Dear colleague,

For a fast point charge passing classical electrons bound with a single frequency, the stopping force can be written, under the premises below, as a prefactor times one logarithm, Bohr's classical stopping number. I derive it here by joining free close collisions to distant forced oscillations, and then evaluate it for a model of your 150 MeV bismuth ions in germanium.

\textbf{Premises and conventions.} The ion is a point charge $Z_1e$ with $Z_1>0$, much heavier than an electron. It moves at constant non-relativistic speed $v$ during each encounter. The target has $n$ electrons per unit volume. Each has mass $m$, responds independently, and starts at rest at the centre of an isotropic harmonic well of angular frequency $\omega$. The motion is classical, with Bohr's criterion $\kappa=2k/(\hbar v)\gg1$ as its condition. I use SI units and write
\begin{equation}
k=\frac{Z_1e^2}{4\pi\varepsilon_0},\qquad a=\frac{k}{mv^2},\qquad \eta=\frac{a\omega}{v}=\frac{k\omega}{mv^3}.
\end{equation}
In Gaussian units $k=Z_1e^2$. The last premise is $\eta\ll1$, so that the collision length $a$ is much shorter than the adiabatic length $v/\omega$.

If an electron at impact parameter $p$ takes up energy $T(p)$, summing over the electrons around the track gives the stopping force, which also defines the stopping number $L$:
\begin{equation}
-\frac{dE}{dx}=n\int_0^\infty 2\pi p\,T(p)\,dp=\frac{4\pi k^2n}{mv^2}\,L. \label{def}
\end{equation}
I split the integral at a length $p_0$ with $a\ll p_0\ll v/\omega$. Such a length exists because $\eta\ll1$.

\textbf{Close collisions, $p<p_0$.} The encounter lasts a time of order $p/v$, or $a/v$ if $p<a$. Both are much shorter than $1/\omega$, so the binding force is dropped and the electron is treated as free.

In the ion's frame the electron arrives with speed $v$, is deflected through an angle $\theta$, and leaves with speed $v$. Its momentum therefore changes by $2mv\sin(\theta/2)$, directed along the symmetry axis of the orbit. Let $\varphi$ be the polar angle measured from that axis. Conservation of angular momentum, $mr^2\dot\varphi=mvp$, turns the time integral of the attractive force $k/r^2$ into an angular one:
\begin{equation}
2mv\sin\frac{\theta}{2}=\int\frac{k}{r^2}\cos\varphi\,dt
=\frac{k}{vp}\int_{-(\pi+\theta)/2}^{(\pi+\theta)/2}\cos\varphi\,d\varphi
=\frac{2k}{vp}\cos\frac{\theta}{2}.
\end{equation}
Hence $\tan(\theta/2)=a/p$. The momentum transfer is the same in the laboratory frame, where the electron was at rest, so
\begin{equation}
T_{\rm c}(p)=\frac{\left(2mv\sin(\theta/2)\right)^2}{2m}
=2mv^2\frac{a^2}{p^2+a^2}
=\frac{2k^2}{mv^2}\,\frac{1}{p^2+a^2}. \label{close}
\end{equation}
Inserted in \eqref{def}, this contributes
\begin{equation}
L_{\rm c}=\int_0^{p_0}\frac{p\,dp}{p^2+a^2}
=\frac12\ln\left(1+\frac{p_0^2}{a^2}\right)
\longrightarrow\ln\frac{p_0}{a}\qquad(p_0/a\to\infty). \label{Lc}
\end{equation}

\textbf{Distant collisions, $p>p_0$.} Here the binding is kept, and the force is evaluated at the centre of the well. To justify this, note that the speed given to the oscillator is at most
\begin{equation}
\frac1m\int_{-\infty}^{\infty}\frac{k\,dt}{p^2+v^2t^2}=\frac{\pi k}{mpv}=\frac{\pi a}{p}\,v .
\end{equation}
During the passage time $p/v$ the electron thus moves at most $\pi a$, which is much less than $p$.

Put the ion at $(vt,0,0)$ and the centre of the well at $(0,p,0)$. The force on the electron is
\begin{equation}
F_x=\frac{kvt}{(p^2+v^2t^2)^{3/2}},\qquad
F_y=-\frac{kp}{(p^2+v^2t^2)^{3/2}} .
\end{equation}
For one Cartesian displacement $q$, driven by a component $F$, define $z=\dot q+i\omega q$. The equation of motion $\ddot q+\omega^2q=F/m$ becomes $\dot z-i\omega z=F/m$. With $z=0$ initially, integration gives
\begin{equation}
\left|z(\infty)\right|=\frac1m\left|\int_{-\infty}^{\infty}F(t)e^{-i\omega t}dt\right| .
\end{equation}
The oscillator energy is $m|z|^2/2$. The energy transfer is therefore the sum of the squared moduli of the two force transforms, divided by $2m$.

To evaluate them, set $u=vt/p$ and $\xi=\omega p/v$. Since $F_x$ is odd and $F_y$ is even in time, the transforms have magnitudes $(k/pv)I_x$ and $(k/pv)I_y$, where
\begin{equation}
I_x=\int_{-\infty}^{\infty}\frac{u\sin\xi u}{(1+u^2)^{3/2}}du,\qquad
I_y=\int_{-\infty}^{\infty}\frac{\cos\xi u}{(1+u^2)^{3/2}}du .
\end{equation}
Integrating $I_x$ by parts and using Basset's integral for the modified Bessel function $K_0$, valid for $\xi>0$, gives
\begin{equation}
I_x=\xi\int_{-\infty}^{\infty}\frac{\cos\xi u}{\sqrt{1+u^2}}du=2\xi K_0(\xi).
\end{equation}
For the other integral, $dI_y/d\xi=-I_x=-2\xi K_0(\xi)$. Since $(\xi K_1)'=-\xi K_0$, and both $I_y$ and $\xi K_1$ vanish as $\xi\to\infty$, it follows that $I_y=2\xi K_1(\xi)$. Thus
\begin{equation}
T_{\rm d}(p)=\frac{2k^2}{mv^2p^2}\,\xi^2\left[K_0^2(\xi)+K_1^2(\xi)\right]. \label{distant}
\end{equation}
For $a\ll p\ll v/\omega$, the limits $\xi K_1\to1$ and $\xi K_0\to0$ reduce \eqref{distant} to $2k^2/(mv^2p^2)$. Equation \eqref{close} has the same limit, so the two descriptions agree where they meet.

The distant contribution to $L$ can be integrated in closed form. The relations $K_0'=-K_1$ and $K_1'=-K_0-K_1/\xi$ give
\begin{equation}
\frac{d}{d\xi}\left(\xi K_0K_1\right)=-\xi\left(K_0^2+K_1^2\right).
\end{equation}
With $\xi_0=\omega p_0/v$, and because $\xi K_0K_1$ vanishes at infinity,
\begin{equation}
L_{\rm d}=\int_{\xi_0}^{\infty}\xi\left(K_0^2+K_1^2\right)d\xi
=\xi_0K_0(\xi_0)K_1(\xi_0). \label{Ld}
\end{equation}
At small argument $K_0(\xi_0)=\ln(2/\xi_0)-\gamma+o(1)$, where $\gamma$ is Euler's constant, and $\xi_0K_1(\xi_0)=1+O(\xi_0^2\ln\xi_0)$. Therefore
\begin{equation}
L_{\rm d}=\ln\frac{2e^{-\gamma}v}{\omega p_0}+o(1)\qquad(\xi_0\to0).
\end{equation}

\textbf{Matching.} Choose $p_0=\sqrt{av/\omega}$. Then $p_0/a=\eta^{-1/2}$ and $\xi_0=\eta^{1/2}$, so both limits are reached together as $\eta\to0$. On adding the two contributions, $p_0$ cancels:
\begin{equation}
L=\ln\frac{p_0}{a}+\ln\frac{2e^{-\gamma}v}{\omega p_0}
=\ln\frac{2e^{-\gamma}v}{a\omega},
\end{equation}
up to terms that vanish with $\eta$. Restoring $a$ gives Bohr's stopping number,
\begin{equation}
\boxed{L=\ln\frac{C\,mv^3}{k\,\omega}
=\ln\frac{4\pi\varepsilon_0\,C\,mv^3}{Z_1e^2\omega},\qquad C=2e^{-\gamma}} \label{bohr}
\end{equation}
with $C=$ 1.123. In Gaussian units the argument is $Cmv^3/(Z_1e^2\omega)$.

\textbf{Your ions.} An energy of 150 MeV and a mass of 208.98 amu give $v=\sqrt{2E/M}$, or $v/c=$ 0.0393. I represent the ion by an assumed point charge with $Z_1=$ 20, and the germanium valence electrons by model oscillators with an assumed $\hbar\omega=$ 16 eV and an assumed density of 180 electrons per nm$^3$. The results below belong to this model.

The two lengths are $a=$ 0.0366 nm and $v/\omega=$ 0.484 nm. Their ratio, $\eta=$ 0.0755, is below one tenth. Bohr's parameter is $\kappa=$ 7.44, which is above one. Equation \eqref{bohr} then gives
\begin{equation}
L=\ln\left(14.9\right)=2.70,
\end{equation}
and \eqref{def} gives a stopping force of 6.43 keV/nm from these electrons.

The close-collision and distant-collision curves come together near the value 1 between $a$ and $v/\omega$, and at $p_0=\sqrt{av/\omega}$ they stand at 0.93 and 1.02. Plotted are $T_{\rm c}$ and $T_{\rm d}$, each multiplied by $mv^2p^2/(2k^2)$, against impact parameter for 150 MeV, $Z_1=$ 20 and $\hbar\omega=$ 16 eV. Below $a$ the free-electron curve drops away because the momentum transfer is limited, while beyond $v/\omega$ the binding suppresses the distant one.

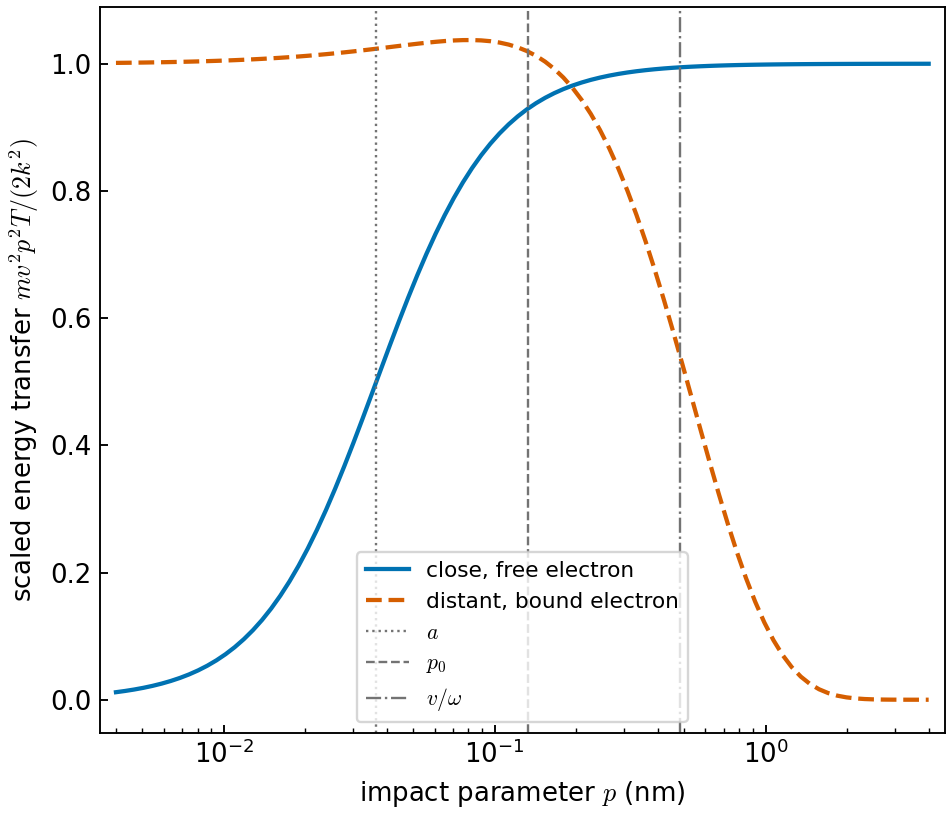

The small-$\eta$ step can be checked at your energy. With $p_0=\sqrt{av/\omega}$, the unexpanded expressions \eqref{Lc} and \eqref{Ld} add up to 2.68. This differs from the logarithm by 0.89 percent.

Two consequences bear on your energy scan. Doubling the assumed $\omega$ lowers $L$ by $\ln2$, which is 26 percent of its value here. At fixed $Z_1$ and $\omega$, the stopping force is proportional to $L/v^2$, and $dL/d\ln v=3$, so
\begin{equation}
\frac{d}{d\ln v}\left(\frac{L}{v^2}\right)=\frac{3-2L}{v^2}.
\end{equation}
Since $L$ exceeds $3/2$ at your energy, the model's stopping force falls there as the ion speed rises.